\section{Covariance propagation in composite energies and thermochemical networks}

A composite energy is a sum of separately calculated increments, a reaction enthalpy is a signed sum of enthalpies of formation, and the least-squares solution of a thermochemical network is a linear combination of readings. One propagation rule for linear maps therefore gives the uncertainty of all three.

\subsection{Premises and the propagation rule}

Let the column vector $q$ hold the true values of several quantities, and let $\hat q=q+\epsilon$ hold their estimates. We adopt three premises.

\begin{enumerate}
\item Each error $\epsilon_i$ is a random variable with zero mean and finite variance. A known bias is subtracted beforehand. An unknown systematic error, including the error of a deterministic calculation, is described by a probability distribution that expresses what is known about it. It takes a single value, shared by every estimate that it affects.
\item The covariance matrix of the errors is known. With angle brackets for the average over their distribution, it is
\begin{equation}
C=\langle\epsilon\epsilon^T\rangle,\qquad C_{ij}=\rho_{ij}\sigma_i\sigma_j,\qquad \rho_{ii}=1,
\end{equation}
where $\sigma_i$ is a standard deviation and $\rho_{ij}$ a correlation coefficient.
\item Derived quantities are linear in the inputs, with known coefficients.
\end{enumerate}

No shape is assumed for the distribution, and an uncertainty means one standard deviation throughout.

Consider $\hat z=B\hat q+b$ with a constant matrix $B$ and a constant vector $b$. Subtracting the true value $z=Bq+b$ leaves the error $B\epsilon$, whose mean is zero. Constants can be taken outside the average, so
\begin{equation}
\operatorname{Cov}(\hat z)=\langle B\epsilon\epsilon^TB^T\rangle=BCB^T .
\label{eq:rule}
\end{equation}
For a reaction, let $q$ contain the enthalpies of formation and $v$ the stoichiometric coefficients, positive for products and negative for reactants. The reaction enthalpy is $\Delta_rH=v^Tq$, and Eq.~\eqref{eq:rule} with $B=v^T$ gives its variance,
\begin{equation}
\sigma_r^2=v^TCv=\sum_i v_i^2\sigma_i^2+2\sum_{i<j}v_iv_j\rho_{ij}\sigma_i\sigma_j .
\label{eq:reaction}
\end{equation}
For uncorrelated errors the second sum vanishes and the uncertainties add in quadrature. A positive correlation raises the variance when the two species stand on the same side of the reaction and lowers it when they stand on opposite sides. Since $v^TCv=\langle(v^T\epsilon)^2\rangle\ge0$ for every $v$, a covariance matrix is positive semidefinite.

\subsection{Equal contributions with a common correlation}

Take $n\ge2$ contributions with the same uncertainty $\sigma$ and the same correlation $\rho$ for every pair. With $I$ the unit matrix and $\mathbf 1$ a column of $n$ ones,
\begin{equation}
C=\sigma^2\left[(1-\rho)I+\rho\,\mathbf 1\mathbf 1^T\right].
\label{eq:equi}
\end{equation}
The vector $\mathbf 1$ is an eigenvector with eigenvalue $\sigma^2[1+(n-1)\rho]$, and the $n-1$ directions orthogonal to it have eigenvalue $\sigma^2(1-\rho)$. Positive semidefiniteness thus requires $-1/(n-1)\le\rho\le1$.

The sum of the contributions has $v=\mathbf 1$, so its variance is the sum of all elements of $C$. There are $n$ diagonal elements $\sigma^2$ and $n(n-1)$ off-diagonal elements $\rho\sigma^2$, which gives
\begin{equation}
\sigma_{\rm sum}^2=\sigma^2f_n,\qquad f_n=n+n(n-1)\rho .
\label{eq:sum}
\end{equation}
The standard deviation is $\sigma\sqrt n$ for independent errors ($\rho=0$) and $n\sigma$ for a fully systematic error ($\rho=1$). The variance grows as $n$ and as $n^2$ in these two cases.

For $0\le\rho\le1$ the matrix \eqref{eq:equi} is produced by the errors
\begin{equation}
\epsilon_k=\sigma\left(\sqrt\rho\,\xi_0+\sqrt{1-\rho}\,\xi_k\right),\qquad k=1,\dots,n,
\end{equation}
where $\xi_0,\dots,\xi_n$ are uncorrelated variables of zero mean and unit variance. In the sum the shared variable $\xi_0$ occurs $n$ times and contributes $\sigma^2n^2\rho$ to the variance, while the individual variables contribute $\sigma^2n(1-\rho)$. These two terms add up to Eq.~\eqref{eq:sum}. For any fixed $\rho>0$ the shared term dominates at large $n$, and the uncertainty per contribution, $\sigma_{\rm sum}/n$, tends to $\sigma\sqrt\rho$.

\subsection{Composite energies and enthalpies of formation}

All enthalpies are molar and refer to zero temperature, and gases are ideal. The elements in their reference states, here crystalline Si, H$_2$ and O$_2$, have zero enthalpy of formation. The atomization energy $D_i$ of molecule $i$ includes the zero-point energy and so equals its enthalpy of atomization. A composite scheme estimates it as a sum of $n$ increments,
\begin{equation}
\hat D_i=\sum_{k=1}^n\hat D_{ik},
\end{equation}
for example a valence contribution extrapolated to the basis-set limit, a core--valence correction, a relativistic correction and the zero-point term. The error due to anything the scheme omits is assigned to one of the increments, so that their errors $\epsilon_{ik}$ add up to the whole error of $\hat D_i$.

As an error model we assume
\begin{equation}
\langle\epsilon_{ik}\epsilon_{jl}\rangle=\sigma_i\sigma_jR_{ij}\left[\rho+(1-\rho)\delta_{kl}\right].
\label{eq:model}
\end{equation}
Here $\sigma_i$ is the uncertainty of one increment of molecule $i$, $\rho$ correlates different increments, and the correlation matrix $R$, with $R_{ii}=1$, describes errors shared between molecules. Equation~\eqref{eq:model} is a Kronecker product of two positive semidefinite matrices. Its eigenvalues are products of theirs, so it is an admissible covariance. Summing over $k$ and $l$ as in Eq.~\eqref{eq:sum} gives the covariance $K$ of the atomization energies,
\begin{equation}
K_{ij}=\sum_{k,l}\langle\epsilon_{ik}\epsilon_{jl}\rangle=f_n\,\sigma_i\sigma_jR_{ij}.
\label{eq:K}
\end{equation}

Let molecule $i$ contain $N_{ia}$ atoms of element $a$, and let $g_a$ be the enthalpy of formation of the gaseous atom. Forming the atoms from the reference states and then binding them gives, by Hess's law, the enthalpy of formation
\begin{equation}
h_i=\sum_aN_{ia}g_a-D_i .
\label{eq:hess}
\end{equation}
Suppose that the estimates of the $g_a$ have covariance $G$ and are uncorrelated with the calculated $\hat D_i$. The cross terms in Eq.~\eqref{eq:rule} then vanish, and
\begin{equation}
\operatorname{Cov}(\hat h)=NGN^T+K,\qquad
\sigma_r^2=(N^Tv)^TG\,(N^Tv)+v^TKv .
\label{eq:atoms}
\end{equation}
The vector $v$ omits the reference-state elements, whose enthalpies are fixed by convention. In a balanced reaction, $(N^Tv)_a$ is therefore the net number of atoms of element $a$ drawn from the reference state. If this number is zero, the error of $g_a$ cancels from the reaction enthalpy, however large it is in the individual $\hat h_i$.

\subsection{The least-squares network}

Let $x$ hold $p$ unknown enthalpies of formation. Each of $m$ readings, measured or calculated, estimates the enthalpy of one reaction. After known terms have been moved into the readings $y$,
\begin{equation}
y=Ax+\epsilon,\qquad \langle\epsilon\rangle=0,\qquad\langle\epsilon\epsilon^T\rangle=V,
\end{equation}
where each row of the $m\times p$ matrix $A$ contains the coefficients of one reaction. We require $V$ to be positive definite and $A$ to have rank $p$. If the rank were lower, a nonzero vector $z$ with $Az=0$ would exist, and the readings could not distinguish $x$ from $x+z$.

Choose a constant, symmetric, positive definite weight matrix $W$ and minimize
\begin{equation}
\chi^2(x)=(y-Ax)^TW(y-Ax).
\end{equation}
The gradient is $-2A^TW(y-Ax)$. Setting it to zero gives the normal equations
\begin{equation}
M\hat x=A^TWy,\qquad M=A^TWA .
\label{eq:normal}
\end{equation}
For $z\neq0$ the rank condition gives $z^TMz=(Az)^TW(Az)>0$, so $M$ is positive definite and invertible. When $\chi^2$ is expanded about $\hat x$, the linear term vanishes by Eq.~\eqref{eq:normal}, leaving
\begin{equation}
\chi^2(x)=\chi^2(\hat x)+(x-\hat x)^TM(x-\hat x).
\label{eq:square}
\end{equation}
The unique minimum is thus $\hat x=Ly$ with $L=M^{-1}A^TW$. Because $LA=I$, its error is $\hat x-x=L\epsilon$, which has zero mean. Equation~\eqref{eq:rule} now gives, for any such $W$,
\begin{equation}
\operatorname{Cov}(\hat x)=LVL^T=M^{-1}A^TWVWA\,M^{-1}.
\label{eq:sandwich}
\end{equation}
If the weight matrix is the inverse of the full covariance of the readings, the middle factor $A^TWVWA$ reduces to $M$. Writing $C$ for the covariance of the solution in this case, we obtain
\begin{equation}
C=(A^TWA)^{-1}\qquad\text{for }W=V^{-1}.
\label{eq:network}
\end{equation}
This matrix depends on the reactions and on $V$, and not on the values read. Inserted in Eq.~\eqref{eq:reaction}, it gives the uncertainty of any reaction among the species of the network.

The choice $W=V^{-1}$ also minimizes that uncertainty. Any other linear estimate can be written $(L+\Delta)y$, and it is unbiased for every $x$ if and only if $\Delta A=0$. With $W=V^{-1}$ we have $LV=CA^T$, hence $LV\Delta^T=C(\Delta A)^T=0$. The cross terms drop out, and
\begin{equation}
(L+\Delta)V(L+\Delta)^T=C+\Delta V\Delta^T .
\label{eq:gm}
\end{equation}
The added matrix is positive semidefinite, so no linear unbiased estimate of $v^Tx$ has a variance below $v^TCv$. This is the Gauss--Markov theorem.

The residual $e=y-A\hat x=(I-AL)\epsilon$ provides a check of consistency. Using $LV=CA^T$ and $LVL^T=C$, its covariance is $V-ACA^T$. Cyclic permutation under the trace then gives
\begin{equation}
\langle\chi^2(\hat x)\rangle=\operatorname{tr}\left[W(V-ACA^T)\right]=m-\operatorname{tr}(CM)=m-p .
\label{eq:chi}
\end{equation}

\subsection{Adding one reading}

Add a reading $y_*=a^Tx+\epsilon_*$, where $a$ is the coefficient vector of its reaction and the error $\epsilon_*$ has variance $w^2>0$ and is uncorrelated with the earlier errors. Its discrepancy $d$ from the prediction of the network has zero mean and variance $s$:
\begin{equation}
d=y_*-a^T\hat x,\qquad s=w^2+a^TCa .
\end{equation}
The enlarged weight matrix is block diagonal, so the new covariance $C'$ obeys $C'^{-1}=C^{-1}+aa^T/w^2$. Its inverse is
\begin{equation}
C'=C-\frac{Caa^TC}{s}.
\label{eq:update}
\end{equation}
Indeed, multiplying $C^{-1}+aa^T/w^2$ by the right-hand side gives $I+aa^TC\,[1/w^2-1/s-a^TCa/(w^2s)]$, and the bracket vanishes by the definition of $s$.

The new normal equations read $C'^{-1}\hat x'=C^{-1}\hat x+ay_*/w^2=C'^{-1}\hat x+ad/w^2$. Equation~\eqref{eq:update} gives $C'a=w^2Ca/s$, so
\begin{equation}
\hat x'=\hat x+\frac{d}{s}\,Ca,\qquad
v^TC'v=v^TCv-\frac{(v^TCa)^2}{s}.
\label{eq:shift}
\end{equation}
A reading therefore improves every reaction enthalpy whose estimate is correlated with that of the reaction read, even if the two reactions have no species in common. By Eq.~\eqref{eq:square}, the shift raises the old terms of $\chi^2$ by $d^2(s-w^2)/s^2$. The new residual is $w^2d/s$ and contributes $w^2d^2/s^2$. The minimum of $\chi^2$ thus rises by $d^2/s$.

\subsection{A network for Si, SiH$_4$ and SiO}

Let $x_1$, $x_2$ and $x_3$ be the enthalpies of formation of gaseous Si, SiH$_4$ and SiO. We treat $g_{\rm H}$ and $g_{\rm O}$ as known constants without error. The first reading $y_1$ is the sublimation enthalpy of silicon, with uncertainty $u$. The other two are $y_2=\hat D_2-4g_{\rm H}$ and $y_3=\hat D_3-g_{\rm O}$, which by Eq.~\eqref{eq:hess} estimate $x_1-x_2$ and $x_1-x_3$. With $y_1$ uncorrelated with the calculations,
\begin{equation}
A=\begin{pmatrix}1&0&0\\1&-1&0\\1&0&-1\end{pmatrix},\qquad
V=\begin{pmatrix}u^2&0&0\\0&K_{22}&K_{23}\\0&K_{23}&K_{33}\end{pmatrix}.
\end{equation}
The last two rows of $A$ annihilate $(1,1,1)^T$, so the atomization energies leave a common shift of the three enthalpies undetermined. The first row fixes it by linking the gases to the crystal.

Multiplication shows that $A^2=I$. Hence $\hat x=Ay=(y_1,\,y_1-y_2,\,y_1-y_3)^T$, and Eq.~\eqref{eq:network} becomes
\begin{equation}
C=AVA^T=\begin{pmatrix}u^2&u^2&u^2\\u^2&u^2+K_{22}&u^2+K_{23}\\u^2&u^2+K_{23}&u^2+K_{33}\end{pmatrix}.
\label{eq:C3}
\end{equation}
The variance of the atomic enthalpy appears in every element. For the reaction
\begin{equation}
\mathrm{SiH_4}+\tfrac12\,\mathrm{O_2}\longrightarrow\mathrm{SiO}+2\,\mathrm{H_2},\qquad v=(0,-1,1)^T,
\label{eq:ox}
\end{equation}
no silicon is drawn from the crystal, and $u$ cancels as Eq.~\eqref{eq:atoms} requires:
\begin{equation}
\sigma_r^2=C_{22}+C_{33}-2C_{23}=K_{22}+K_{33}-2K_{23}.
\label{eq:var3}
\end{equation}

Now add a calorimetric reading $y_4$ of the formation of SiH$_4$ from the elements, with uncertainty $w$ and an error uncorrelated with the others. Then $a=(0,1,0)^T$, the vector $Ca$ is the second column of Eq.~\eqref{eq:C3}, and
\begin{equation}
d=y_4+y_2-y_1,\qquad s=u^2+K_{22}+w^2 .
\end{equation}
The discrepancy $d$ is the failure of the cycle from the crystal through SiH$_4$ and the free atom back to the crystal to close. By Eq.~\eqref{eq:shift}, the three enthalpies shift by $u^2d/s$, $(u^2+K_{22})d/s$ and $(u^2+K_{23})d/s$. The new variances are
\begin{equation}
\begin{aligned}
C'_{11}&=\frac{u^2(K_{22}+w^2)}{s},\qquad C'_{22}=\frac{w^2(u^2+K_{22})}{s},\\
C'_{33}&=u^2+K_{33}-\frac{(u^2+K_{23})^2}{s},\\
\sigma_r'^2&=\sigma_r^2-\frac{(K_{22}-K_{23})^2}{s}.
\end{aligned}
\label{eq:var4}
\end{equation}
The first result is equivalent to $1/C'_{11}=1/u^2+1/(K_{22}+w^2)$: the inverse variances of the two routes to the atom, $y_1$ and $y_2+y_4$, add. As $u\to\infty$, $C'_{33}$ tends to $w^2+\sigma_r^2$, the variance of the route to SiO through SiH$_4$ and reaction~\eqref{eq:ox}.

Suppose instead that the four readings are weighted by their inverse variances, with the correlation of $y_2$ and $y_3$ left out of $W$. The estimate $\tilde x_3$ for SiO and the matrix $(A^TWA)^{-1}$ then follow from the formulas above with $K_{23}$ set to zero. Thus $\tilde x_3=\hat x'_3-K_{23}d/s$, where the last term plays the part of $\Delta y$ in Eq.~\eqref{eq:gm} and has variance $K_{23}^2/s$. The variance that this fit reports and the variance that its estimate has are, respectively,
\begin{equation}
\left[(A^TWA)^{-1}\right]_{33}=C'_{11}+K_{33},\qquad
\operatorname{Var}(\tilde x_3)=C'_{33}+\frac{K_{23}^2}{s}.
\label{eq:diag}
\end{equation}

\subsection{Numerical illustration}

All uncertainties and correlations in this example are assumed parameters, and the results belong to the model network. We assume $u=4$~kJ/mol for gaseous Si and $w=1.5$~kJ/mol for the calorimetric reading. For the composite scheme we assume $n=4$ increments with $\rho=0.25$, uncertainties per increment of $\sigma_2=0.5$~kJ/mol for SiH$_4$ and $\sigma_3=0.6$~kJ/mol for SiO, and a correlation $R_{23}=0.5$ between the molecules. The shifts depend on the readings through $d$ alone, for which we take the made-up value $d=4$~kJ/mol.

Equation~\eqref{eq:sum} gives $f_n=7.00$. By Eq.~\eqref{eq:K}, the atomization energies of SiH$_4$ and SiO have uncertainties of 1.32 and 1.59~kJ/mol. The value for SiH$_4$ lies between the 1.00~kJ/mol of independent increments and the 2.00~kJ/mol of fully correlated ones. Equations~\eqref{eq:C3}, \eqref{eq:var3}, \eqref{eq:var4} and \eqref{eq:shift} give the following values, all in kJ/mol.

\begin{center}
\begin{tabular}{lccc}
\hline
Enthalpy & Uncertainty, & Uncertainty, & Shift caused\\
 & three readings & four readings & by $y_4$\\
\hline
Formation of Si(g) & 4.00 & 1.79 & $3.20$\\
Formation of SiH$_4$ & 4.21 & 1.41 & $3.55$\\
Formation of SiO & 4.30 & 2.00 & $3.41$\\
Reaction~\eqref{eq:ox} & 1.47 & 1.46 & $-0.14$\\
\hline
\end{tabular}
\end{center}

With three readings, the enthalpies of formation of SiH$_4$ and SiO have the correlation coefficient $C_{23}/\sqrt{C_{22}C_{33}}=0.940$, and the reaction enthalpy is better determined than either of them. Adding their uncertainties in quadrature would give 6.02~kJ/mol, too large by a factor of 4.1.

The discrepancy of the fourth reading is smaller than its standard deviation $\sqrt s=4.47$~kJ/mol. The minimum of $\chi^2$ is $d^2/s=0.80$, compared with the mean $m-p=1$ of Eq.~\eqref{eq:chi}. With diagonal weights, Eq.~\eqref{eq:diag} shows that the fit would report an uncertainty of 2.39~kJ/mol for SiO, while its estimate would have an uncertainty of 2.01~kJ/mol.

With the full weight matrix, the reading on SiH$_4$ lowers the uncertainty for SiO by 54 percent, although SiO takes no part in the reaction read, because the two molecules share the error of gaseous Si. That error cancels from reaction~\eqref{eq:ox}, whose uncertainty falls by 0.57 percent.

The uncertainties of the enthalpy of formation of SiO and of the enthalpy of reaction~\eqref{eq:ox} are plotted against $u$, with $w=1.5$~kJ/mol and the covariance $K$ held fixed. With three readings the uncertainty for SiO approaches $u$ at large $u$, whereas with four it levels off at $\sqrt{w^2+\sigma_r^2}=2.10$~kJ/mol, the value for the route through SiH$_4$. The uncertainty of the reaction enthalpy is $\sigma_r=1.47$~kJ/mol for every $u$ with three readings, and the fourth lowers it only slightly.

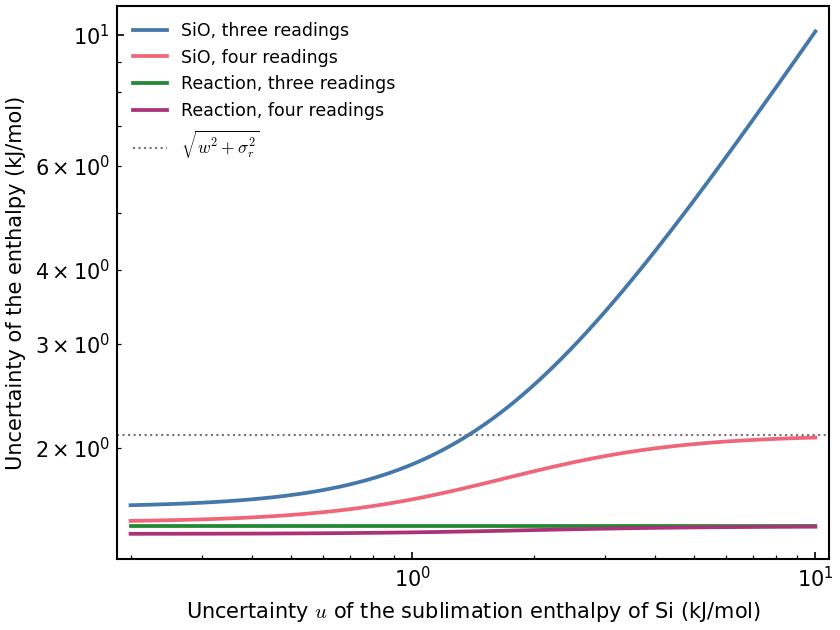

